Dear colleague,

The smallest ablation recoil that your cantilever can resolve follows in closed form from a model with one mechanical mode and two white noises. I solve that model below, compare it with the general matched-filter integral and its high-$Q$ form, and then put in numbers.

\textbf{The model.} Let $x$ be the tip displacement, $m$ the effective mass, $\omega_0$ the angular resonance frequency and $\Gamma=\omega_0/Q$ the energy damping rate, with $Q>1/2$. The laser strikes a gold patch at the tip at the known time $t=0$, and the departing atoms deliver an instantaneous impulse $p$ along $x$. I take this recoil to be the sole effect of the shot, so that $m$, $\omega_0$, $\Gamma$ and the temperature $T$ stay constant. The motion is classical, and your detector records $y$:
\begin{equation}
m\left(\ddot x+\Gamma\dot x+\omega_0^2x\right)=F(t)+p\,\delta(t),\qquad y=x+n(t).
\end{equation}
The thermal force $F$ and the readout noise $n$ are independent, stationary and Gaussian, with zero mean. Their spectral densities are one-sided and per hertz:
\begin{equation}
\langle F(t)F(t')\rangle=\frac{S_F}{2}\,\delta(t-t'),\qquad
\langle n(t)n(t')\rangle=\frac{S_n}{2}\,\delta(t-t').
\end{equation}
For viscous damping in equilibrium, the fluctuation--dissipation theorem gives $S_F=4k_BTm\Gamma$. The record extends indefinitely before and after the shot.

With Fourier components varying as $e^{-i\omega t}$, the response to a force is $\chi=1/(mD)$, where $D=\omega_0^2-\omega^2-i\Gamma\omega$. The noise in the record therefore has the density
\begin{equation}
S_y=S_n+|\chi|^2S_F=S_n\,\frac{|D|^2+\epsilon\,\omega_0^4}{|D|^2},\qquad
\epsilon=\frac{S_F}{m^2\omega_0^4S_n}.
\label{eq:noise}
\end{equation}
The parameter $\epsilon$ is the ratio of thermal displacement noise to readout noise at zero frequency.

\textbf{The solution.} The numerator in \eqref{eq:noise} is a quadratic in $\omega^2$. It equals $|D_W|^2$ for a second, fictitious oscillator with $D_W=W^2-\omega^2-i\Lambda\omega$, provided that the constant terms and the coefficients of $\omega^2$ match:
\begin{equation}
W^2=\omega_0^2\sqrt{1+\epsilon},\qquad
\Lambda^2=\Gamma^2+2\left(W^2-\omega_0^2\right).
\label{eq:WL}
\end{equation}
I take $W$ and $\Lambda$ positive. Now pass the record through the filter $D/D_W$, that is, compute $z$ from
\begin{equation}
\ddot z+\Lambda\dot z+W^2z=\ddot y+\Gamma\dot y+\omega_0^2\,y.
\label{eq:filter}
\end{equation}
The zeros of $D$ and $D_W$ lie in the lower half-plane, so the filter and its inverse are causal and stable, and no information is lost. By \eqref{eq:noise}, the noise in $z$ is white with density $S_n$. The signal $p/(mD)$ becomes $p/(mD_W)$, which in time is $p\,h(t)$, with $h=0$ before the shot and
\begin{equation}
h(t)=\frac{e^{-\Lambda t/2}\sin\Omega t}{m\Omega},\qquad
\Omega^2=W^2-\frac{\Lambda^2}{4},\qquad t>0.
\end{equation}
The frequency $\Omega$ is real, because $\Omega^2=(W^2+\omega_0^2)/2-\Gamma^2/4$ is positive for $Q>1/2$.

What remains is to find the amplitude of a known waveform in white noise. A linear estimate $\hat p=\int gz\,dt$ is unbiased if $\int gh\,dt=1$, and its variance is $(S_n/2)\int g^2dt$. By the Cauchy--Schwarz inequality the variance is least for the matched weight $g=h/\int h^2dt$, where it takes the value
\begin{equation}
s_p^2=\frac{S_n}{2\int h^2dt}.
\label{eq:variance}
\end{equation}
For Gaussian noise the Fisher information on $p$ is $(2/S_n)\int h^2dt$, so by the Cram\'er--Rao inequality no unbiased nonlinear estimate does better. The integral is $\int_0^\infty h^2dt=1/(2m^2\Lambda W^2)$, and the resolution of the model is
\begin{equation}
s_p^2=m^2S_n\,\Lambda W^2.
\label{eq:result}
\end{equation}

\textbf{Comparison with the general statement.} For any linear response $\chi$ and any stationary Gaussian noise of positive density $S_y$, a filter of squared modulus $S_n/S_y$ whitens the record. Parseval's theorem then turns \eqref{eq:variance} into the general matched-filter limit,
\begin{equation}
\frac{1}{s_p^2}=\frac{2}{\pi}\int_0^\infty\frac{|\chi|^2}{S_y}\,d\omega.
\label{eq:general}
\end{equation}
For our single mode the integrand is $1/(m^2S_n|D_W|^2)$, and $\int_0^\infty d\omega/|D_W|^2=\pi/(2\Lambda W^2)$ returns \eqref{eq:result}.

The high-$Q$ form follows from \eqref{eq:general} if one replaces $|D|^2$ by $\omega_0^2[4(\omega-\omega_0)^2+\Gamma^2]$ and integrates the resulting Lorentzian over all detunings. Calling that value $s_0$, I find
\begin{equation}
s_0^2=m\omega_0\sqrt{S_n\left(S_F+m^2\omega_0^2\Gamma^2S_n\right)}.
\label{eq:highQ}
\end{equation}
The closed solution tells us when you may use it. With $r=\sqrt{1+\epsilon}$, equations \eqref{eq:WL}, \eqref{eq:result} and \eqref{eq:highQ} give
\begin{equation}
\left(\frac{s_p}{s_0}\right)^4=r^2\,\frac{Q^{-2}+2\epsilon/(1+r)}{Q^{-2}+\epsilon}.
\end{equation}
The fraction is a weighted mean of $1$ and $2/(1+r)$, so that
\begin{equation}
1\le\frac{2r^2}{1+r}\le\left(\frac{s_p}{s_0}\right)^4\le 1+\epsilon.
\label{eq:bounds}
\end{equation}
Thus $s_p$ exceeds $s_0$ by a fraction of at most $\epsilon/4$, while the lower bound grows without limit as $\epsilon$ increases. The condition for \eqref{eq:highQ} is therefore $\epsilon\ll1$. A high $Q$ helps to meet it, since $\epsilon=4k_BT/(m\omega_0^3QS_n)$, but a quieter readout works against it.

\textbf{Why you need the record before the shot.} Let $R=\epsilon Q^2$ be the ratio of thermal displacement noise to readout noise at resonance. Equation \eqref{eq:highQ} becomes
\begin{equation}
s_0^2=4mk_BT\,\frac{\sqrt{1+R}}{R},
\end{equation}
which falls below the equipartition variance $mk_BT$ of the momentum once $R>8+4\sqrt5$. The motion after the shot depends on $p$ through the sum of $p$ and the thermal momentum just before it, and that momentum is independent of the position and of the later noise. An unbiased estimate made from the later record alone thus has a variance of at least $mk_BT$. To do better, you must start recording $y$ before the laser fires and use that earlier record in the estimate. The transients of the filter \eqref{eq:filter}, like the template $h$, decay with the time constant $2/\Lambda$.

For $1\ll R\ll Q^2$ the result reduces to
\begin{equation}
s_p^4\simeq\frac{4k_BT\,m^3\omega_0^3S_n}{Q}.
\end{equation}
In this range, halving $s_p$ takes a sixteenfold increase of $Q$ or a sixteenfold decrease of $S_n$.

\textbf{Numbers.} I assume a silicon beam along $[100]$, of length $L=200\,\mu\mathrm{m}$, width $b=20\,\mu\mathrm{m}$ and thickness $d=1\,\mu\mathrm{m}$, with a gold patch that adds no stiffness. The compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018) give Young's modulus
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}=130\ \mathrm{GPa}.
\end{equation}
The lowest mode of a clamped--free Euler--Bernoulli beam, normalised to its tip displacement, has the stiffness $k=\beta^4Ebd^3/(48L^3)$, where $\beta=1.875$ is the first positive root of $1+\cos\beta\cosh\beta=0$. Here $k=0.0837$ N/m.

For the beam with its patch I assume $\omega_0/2\pi=30$ kHz and $Q=10000$, and for the readout I assume $S_n=1 \times 10^{-24}\,\mathrm{m^2/Hz}$. The figures that follow belong to this model. At $T=300$ K they are $m=k/\omega_0^2=2.36 \times 10^{-12}$ kg, $S_F=7.36 \times 10^{-31}\,\mathrm{N^2/Hz}$ and
\begin{equation}
s_p=1.95 \times 10^{-17}\ \mathrm{kg\,m/s},
\end{equation}
against a thermal momentum $\sqrt{mk_BT}=9.88 \times 10^{-17}$ kg\,m/s. The filter's time constant is $2/\Lambda=1.04$ ms, whereas the free beam rings down with $2/\Gamma=106$ ms. The table adds three other assumed readout densities for the same beam.

\begin{center}
\begin{tabular}{ccccc}
$S_n$ ($\mathrm{m^2/Hz}$) & $\epsilon$ & $s_p$ (kg\,m/s) & $s_0$ (kg\,m/s) & $s_p/s_0$\\
\hline
$1 \times 10^{-20}$ & $1.05 \times 10^{-8}$ & $2.31 \times 10^{-16}$ & $2.31 \times 10^{-16}$ & $1.0000$\\
$1 \times 10^{-24}$ & $1.05 \times 10^{-4}$ & $1.95 \times 10^{-17}$ & $1.95 \times 10^{-17}$ & $1.0000$\\
$1 \times 10^{-26}$ & $0.0105$ & $6.18 \times 10^{-18}$ & $6.17 \times 10^{-18}$ & $1.0020$\\
$1 \times 10^{-28}$ & $1.05$ & $2.22 \times 10^{-18}$ & $1.95 \times 10^{-18}$ & $1.1395$\\
\end{tabular}
\end{center}

In the first three rows the high-$Q$ form holds to better than one percent. In the last row $\epsilon$ is of order one, and $s_p$ exceeds $s_0$ by $14$ percent, although $Q$ has not changed.

How much resolution do you gain from a quieter readout? The plot shows $s_p$ and $s_0$ against $S_n$ for the same beam, with $Q=10000$ and $T=300$ K held fixed. As $S_n$ decreases, the two curves fall together below the thermal momentum at $S_n=6.2 \times 10^{-22}\,\mathrm{m^2/Hz}$, but they part near $S_n=1.05 \times 10^{-28}\,\mathrm{m^2/Hz}$, where $\epsilon=1$, and from there on $s_p$ improves more slowly than the high-$Q$ form predicts.

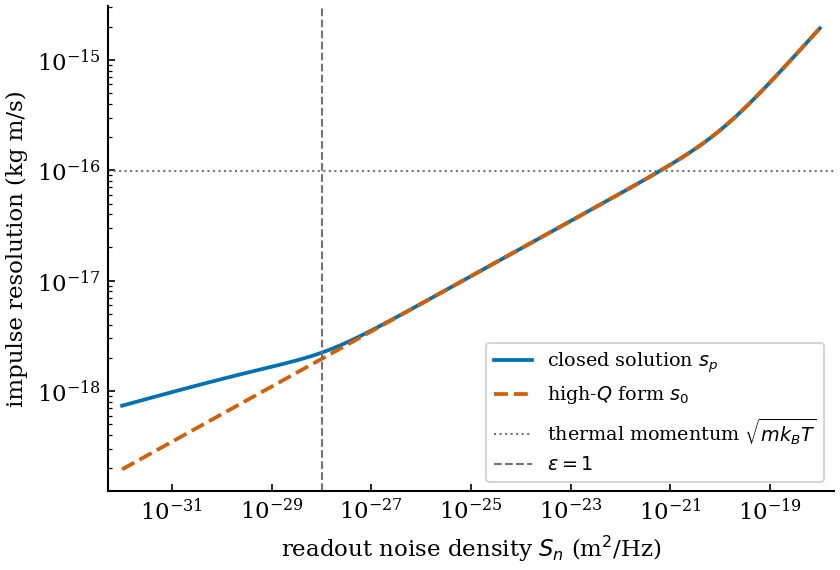

Finally, let $N$ gold atoms of mass $M=197$ amu leave with an assumed mean velocity $v=2000$ m/s normal to the beam, so that $p=NMv$. With the readout of the second row, a single shot determines $N$ with an rms error of $s_p/(Mv)=3.0 \times 10^{4}$ atoms.

With best wishes